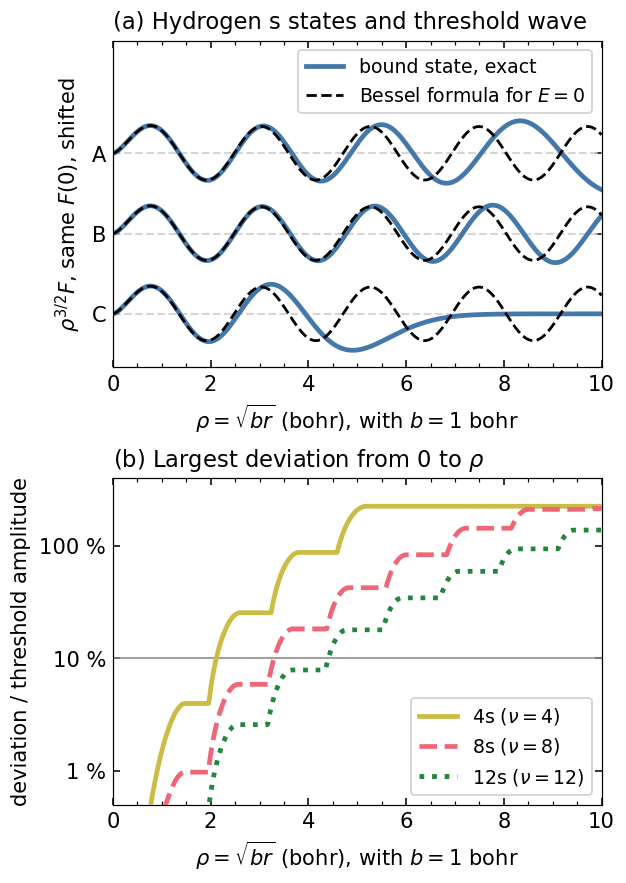

**1. The blue curves are exact s states of hydrogen (nonrelativistic, fixed nucleus). Which row shows 4s, which 8s and which 12s?**

An $n$s state has $n-1$ radial nodes. Count the zeros of the blue curve in row C, leaving out the origin: this is 4s. For the other two, use panel (b), where 12s stays closer to the threshold wave than 8s does. The row whose blue curve follows the dashed one further is therefore 12s.

**2. The dashed wave is the simple formula $F\propto J_1(\sqrt8\,\rho)/\rho$, with $\rho$ in bohr, scaled to the exact value at the nucleus. How far out can it replace the exact radial function $F$ if 10 % of the plotted threshold amplitude is an acceptable error?**

Find where each curve in (b) meets the grey line, then square, since $r=\rho^2/b$. For 4s, $\rho\approx2.1$ bohr gives $r\approx4.4$ bohr. For 12s, $\rho\approx4.5$ bohr gives $r\approx20$ bohr. Inside these distances one formula serves, with no new polynomial for each state.

**3. Just below the grey line, the 12s curve runs flat. Is the error constant there, and what does the step mean for a stricter tolerance?**

The error itself varies. The curve records the largest deviation met so far, so it stays flat until that record is broken. A tolerance of 7 % falls below this step and is already reached near $\rho\approx3.5$ bohr, or $r\approx12$ bohr. A slightly stricter demand costs about 8 bohr of range.

**4. The classical outer turning point lies at $r=2\nu^2$ bohr, where $\nu$ is the principal quantum number. Does the useful range grow in step with the atom?**

If it did, the crossing in $\rho$ would triple from 4s to 12s. The readings give a factor of only $4.5/2.1\approx2.1$.

The reason is accumulated phase. Away from the origin, $\rho^{3/2}F$ oscillates with local wave number $k$, where
$$k^2\approx8-\frac{4\rho^2}{\nu^2}$$
for the bound state and $k^2\approx8$ at threshold. Both crossings lie well inside the turning point, $\rho=\sqrt2\,\nu$ bohr, where $k$ vanishes. Up to them $k$ is only slightly below $\sqrt8$, and the bound wave's lag adds up to
$$\int_0^\rho(\sqrt8-k)\,d\rho'\approx\frac{\rho^3}{3\sqrt2\,\nu^2}.$$
Equal lag means $\rho\propto\nu^{2/3}$, which predicts a factor of $3^{2/3}\approx2.1$, as read.

Squaring and fixing the constant from 4s gives the range for 10 % error:
$$r\lesssim0.7\,\nu^{4/3}\ \text{bohr}.$$
Test it on 8s by squaring the crossing of the salmon curve. The range grows with $\nu$, yet it covers a shrinking share of the atom: about 14 % of the turning radius for 4s, but 7 % for 12s. The formula is a tool for the region near the nucleus.